GEMINATE RECOMBINATION AND THE SQUARE-ROOT SCAVENGING LAW

Statement

Two neutral partners A and B are born at separation r₀ ≥ a. They diffuse isotropically with constant relative diffusion coefficient D and exert no force on each other beyond the contact radius a. At contact they recombine with intrinsic rate constant kr > 0 (volume per time). A scavenger removes the pair at a constant rate s (per time), whatever its separation. Pairs are isolated from one another. Define

kD = 4πaD,  q = √(s/D).

The probability that the pair recombines is

P(s) = (a/r₀) exp[−q(r₀ − a)] kr / [kr + kD(1 + aq)].  (1)

Let P₀ = (a/r₀) kr/(kr + kD) be its value without scavenger. The escape yield Y = 1 − P starts from Y₀ = 1 − P₀ and, for small q, obeys

Y = Y₀ + P₀Y₀r₀ √(s/D) + O(s).  (2)

The square root thus governs the initial rise above Y₀. If s is proportional to the scavenger concentration c, this rise is proportional to √c.

The four problems below prove these statements and apply them to vacancy–interstitial pairs in a semiconductor.

Problem 1. The time-integrated density

Let p(r,t) be the probability per volume that the pair survives at separation r. For s > 0, find G(r) = ∫ p dt, taken over all times from 0 to ∞.

Solution

Result:

G(r) = {exp(−q|r − r₀|) + ρ exp[−q(r + r₀ − 2a)]} / (8πDq r₀ r),  (3)

ρ = [kD(aq − 1) − kr] / [kD(aq + 1) + kr].

Proof. The density obeys ∂p/∂t = D∇²p − sp for r > a. Recombination at contact equals the inward diffusive flow:

4πa²D ∂p/∂r = kr p at r = a.

Integrate both equations over time. The density starts as a unit shell at r₀ and vanishes at late times because s > 0, so

D∇²G − sG = −δ(r − r₀)/(4πr₀²),  4πa²D G′(a) = kr G(a).  (4)

Put u = rG. Away from r₀ this gives u″ = q²u, which both exponentials in (3) satisfy. Three conditions remain.

• Decay: u vanishes as r → ∞, as (3) does.

• Source: u is continuous at r₀, and its slope must jump by −1/(4πDr₀). The first exponential in (3) supplies the jump −2q/(8πDqr₀), which is this value.

• Contact: in terms of u the boundary condition reads a kD u′(a) = (kD + kr) u(a). Inserting (3) gives a q kD(1 − ρ) = (kD + kr)(1 + ρ), whose solution is the stated ρ.

The solution is unique. The difference of two decaying solutions has u = C exp(−qr), and the contact condition then demands −aq kD C = (kD + kr)C, hence C = 0.

Problem 2. The recombination probability

Derive (1), and show that for s > 0 every pair that does not recombine is scavenged.

Solution

Result: P = kr G(a), which is (1), and the scavenged fraction is S = s ∫ G dV = 1 − P.

Proof. The recombination rate at time t is kr p(a,t), so its time integral is P = kr G(a). From the stated ρ,

1 + ρ = 2aq kD / [kr + kD(1 + aq)].

Equation (3) at r = a then gives

P = kr (1 + ρ) exp[−q(r₀ − a)] / (8πDq r₀ a)
 = kr kD exp[−q(r₀ − a)] / {4πD r₀ [kr + kD(1 + aq)]}.

Since kD/(4πD) = a, this is (1).

For the balance, integrate the first equation of (4) over the region r > a. The flow at infinity vanishes, and the flow at contact contributes −4πa²D G′(a) = −P. Therefore −P − S = −1.

The case s = 0 follows as a limit. The density with scavenger is exp(−st) times the density without it, because this product satisfies the same equation, boundary condition and initial condition. Hence P(s) = ∫ exp(−st) w(t) dt, where w is the recombination rate without scavenger. As s → 0 the integrand rises monotonically to w, so P(s) tends to the scavenger-free probability P₀. At s = 0 the yield Y₀ is the probability that the partners never recombine.

Problem 3. The square-root law and its error

Derive (2) and bound the difference between the straight line in q and the full yield.

Solution

Result: with β = a kD/(kr + kD) and λ = r₀Y₀, for every q > 0,

0 < Y₀ + P₀λq − Y < ½ P₀(λ² + β²) q².  (5)

Proof. Divide (1) by P₀:

P/P₀ = f(q) = exp[−(r₀ − a)q] / (1 + βq).

The initial slope is f′(0) = −(r₀ − a + β). Since a − β = a kr/(kr + kD) = r₀P₀, the bracket equals r₀ − r₀P₀ = λ. The second derivative at the origin is

f″(0) = (r₀ − a)² + 2(r₀ − a)β + 2β² = λ² + β².

For q ≥ 0 the factor 1/(1 + βq) has derivatives of strictly alternating sign. Those of the exponential alternate too, or vanish if r₀ = a. By the product rule f″ > 0 and f‴ < 0, so 0 < f″(q) < f″(0) for q > 0. Taylor's theorem gives f(q) = 1 − λq + ½f″(ξ)q² with 0 < ξ < q. Inserting this into Y = 1 − P₀f yields (5), and (5) implies (2).

Two consequences follow. The yield lies below its initial tangent in √s, so the law overestimates the rise. And if m denotes the initial slope of Y against q, then

r₀ = m / [Y₀(1 − Y₀)],

so intercept and slope fix the birth separation without knowledge of a or kr.

Problem 4. Vacancy–interstitial pairs in a semiconductor with traps

In a model semiconductor crystal, a neutral vacancy and a neutral self-interstitial are created as a pair. The vacancy and the traps are immobile, and the interstitial diffuses with coefficient D. Traps of concentration c = 10¹⁸ cm⁻³ capture it irreversibly at radius b. The capture rate is taken from Smoluchowski's steady-state law for diffusion to absorbing spheres, s = 4πDbc.

The assumed parameters are a = 0.5 nm, r₀ = 1.5 nm, b = 0.5 nm and kr = 10⁻¹⁶ cm³/s. Three such crystals differ in their assumed D: 5 × 10⁻¹¹, 10⁻¹⁰ and 2 × 10⁻¹⁰ cm²/s. Find the escape yields with and without traps, and compare the rise with the square-root law.

Solution

Result:

Crystal | D (cm²/s) | kr/kD | Y₀ | Y | Y − Y₀ | P₀Y₀r₀q | bound from (5)
1 | 5 × 10⁻¹¹ | 3.18 | 0.7464 | 0.7679 | 0.0215 | 0.0225 | 0.00101
2 | 10⁻¹⁰ | 1.59 | 0.7953 | 0.8137 | 0.0184 | 0.0194 | 9.39 × 10⁻⁴
3 | 2 × 10⁻¹⁰ | 0.796 | 0.8523 | 0.8665 | 0.0142 | 0.0150 | 7.94 × 10⁻⁴

The last column bounds the amount by which the square-root rise exceeds the full rise Y − Y₀.

Derivation. The diffusion coefficient cancels from q:

q = √(s/D) = √(4πbc) = 0.0793 nm⁻¹.

All three crystals therefore share the same q, and they differ through kr/kD alone. Equation (1) gives Y, its limit at q = 0 gives Y₀, and (2) gives the square-root rise

Y − Y₀ ≈ P₀Y₀r₀ √(4πbc).

Faster diffusion raises kD and lowers P₀, so Y₀ grows down the table. The rise caused by the traps shrinks instead. Its leading term contains P₀(1 − P₀), which increases with P₀ as long as P₀ < ½, and here P₀ < a/r₀ < ½.

Quadrupling c doubles q, and the square-root law then predicts a doubled rise. For crystal 2 the full expression (1) multiplies the rise by 1.91. The factor is below 2 because Y is a concave function of q.

The full yield leaves Y₀ along the straight line of the square-root law and falls increasingly below it as q grows. Both are plotted against q for crystal 2, with a = 0.5 nm, r₀ = 1.5 nm, kr = 10⁻¹⁶ cm³/s and D = 10⁻¹⁰ cm²/s held fixed. The vertical lines mark q at the trap concentration c of the table and at 4c, for b = 0.5 nm.

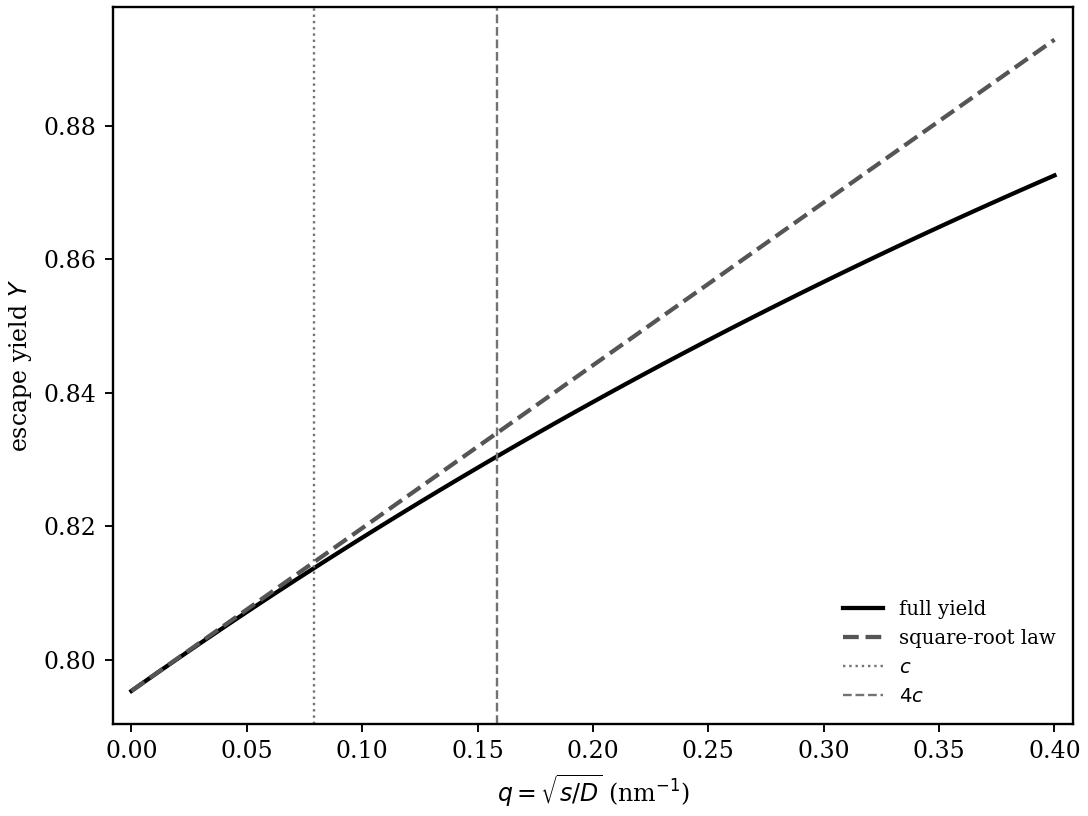

